## Why does a parallel beam in a channel give a logarithmic flux peak?

I want to locate Ti in GaN with 1 MeV protons sent along the c-axis. For a circular channel of radius $R$, I have seen the normalised flux $F(r)=\ln(R^2/r^2)$, with $r$ measured from the channel centre. Where does the logarithm come from, and is there a small model in which I can solve everything?

---

## Answer

Two harmonic modes, $x$ and $y$, are enough. The logarithm follows from two premises: in transverse equilibrium, protons with the same entry radius together fill the disc they can reach evenly, and the entry points fill the channel evenly.

### The model

Take a circular model channel with assumed radius $R=$ 0.18 nm and transverse potential energy

$$U(r)=U_R\,\frac{r^2}{R^2},$$

with an assumed edge value $U_R=$ 20 eV. The protons move by Newton's laws, keep their longitudinal energy $E$, and enter parallel to the axis. A proton entering at $r_0$ therefore has transverse energy $E_\perp=U(r_0)$, which I take as conserved.

Along the depth $z$, each coordinate obeys $2E\,x''=-2U_Rx/R^2$. Both modes have the wavelength

$$\Lambda=2\pi R\sqrt{E/U_R},$$

which is 253 nm here. In suitably rotated axes an orbit is

$$x=A\cos\theta,\qquad y=B\sin\theta,\qquad A^2+B^2=r_0^2,\quad |A|\ge|B|,$$

where $\theta$ advances by $2\pi$ per wavelength. With $s=r^2/r_0^2$ and the scaled angular momentum $\ell=2AB/r_0^2$,

$$s=\tfrac12\left(1+\sqrt{1-\ell^2}\,\cos2\theta\right).$$

### What equilibrium does

Transverse statistical equilibrium means that phase space is filled evenly at each fixed $E_\perp$. In terms of the two circular actions, $E_\perp=\omega(J_++J_-)$ and $L=J_+-J_-$, where $\omega$ is the transverse angular frequency. Fixing the sum leaves $L$ evenly distributed, so $\ell$ is uniform on $[-1,1]$ and the phase $2\theta$ is uniform too.

For fixed $\ell$, the cosine of a uniform phase gives the density of $s$. Averaging it over $\ell$, with $m=2\sqrt{s(1-s)}$, yields

$$p(s)=\int_{-m}^{m}\frac{d\ell}{\pi\sqrt{m^2-\ell^2}}=1,\qquad 0<s<1.$$

Equal steps in $r^2$ are equal areas. Each group of protons with the same $r_0$ thus fills the disc $r<r_0$ evenly.

### Adding up the beam

Let $u=r^2/R^2$ and $u_0=r_0^2/R^2$. Uniform incidence makes $u_0$ uniform on $[0,1]$. Protons from $u_0$ have density $p(u/u_0)/u_0$ in $u$, so

$$F=\int_u^1\frac{du_0}{u_0}\,p\!\left(\frac{u}{u_0}\right)=\int_u^1\frac{ds}{s}\,p(s).$$

With $p=1$,

$$\boxed{F(r)=\ln\frac{R^2}{r^2}}$$

The area average is $\int_0^1(-\ln u)\,du=1$, as it must be when no protons are lost.

### Comparison with the general statement

Now let $U(r)$ be any continuous, strictly increasing potential energy. At position $r$, the transverse momenta with energy below $E_\perp$ fill a disc of area $2\pi M\,(E_\perp-U(r))$, where $M$ is the proton mass. The weight of the energy shell is the derivative with respect to $E_\perp$:

$$2\pi M\quad\text{for }U(r)<E_\perp,\qquad 0\quad\text{for }U(r)>E_\perp.$$

It doesn't depend on $r$ inside the accessible disc. So again $p(s)=1$, and the same logarithm follows. The harmonic form and the value of $U_R$ drop out of $F$.

The equilibrium premise does not drop out. A perfectly circular potential conserves $L$, and parallel entry gives $L=0$. Something has to redistribute $L$ at fixed $E_\perp$. Without that, the harmonic orbits are straight lines with $s=\cos^2\theta$, and the same sum, averaged over one wavelength in depth, gives

$$F_0=\frac2\pi\int_0^{\arccos\sqrt u}\frac{d\theta}{\cos^2\theta}=\frac2\pi\sqrt{\frac{R^2}{r^2}-1}.$$

This also averages to one, but it has a different shape:

| Ti site $r$ (nm) | Equilibrium $F$ | No redistribution $F_0$ |
|---:|---:|---:|
| 0.02 | 4.39 | 5.69 |
| 0.06 | 2.20 | 1.80 |
| 0.12 | 0.811 | 0.712 |

### Reading off a Ti position

Suppose the Ti x-ray yield is proportional to the local proton flux, and all Ti atoms sit at the same $r$. Divide the yield by its value for uniform flux and call the ratio $Y$. Since $F$ decreases steadily with $r$,

$$r=R\,e^{-Y/2}.$$

For a made-up reading $Y=$ 1.6, the model gives $r=$ 0.0809 nm. Using $F_0$ instead would give 0.0665 nm, so the equilibrium premise affects the inferred site.

How does the inferred site shift if $L$ is not redistributed? The plot shows $F$ and $F_0$ against $r$ for $R=$ 0.18 nm, with the reading $Y=$ 1.6 as a horizontal line. $F_0$ lies above $F$ near the centre and near the edge but below it in between, where the reading meets $F_0$ at a smaller $r$ than $F$.

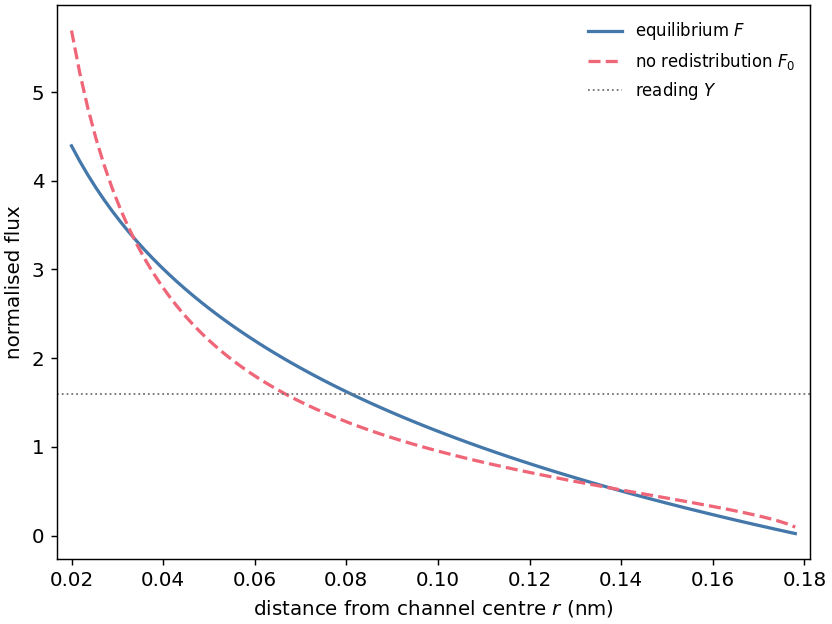

The divergence at $r=0$ is integrable. If the Ti atoms are spread evenly over a centred disc of radius $\rho\le R$, their mean yield is

$$\langle F\rangle=1+\ln\frac{R^2}{\rho^2}.$$

For $\rho=$ 0.02 nm this is 5.39, a finite signal even though the disc includes the centre.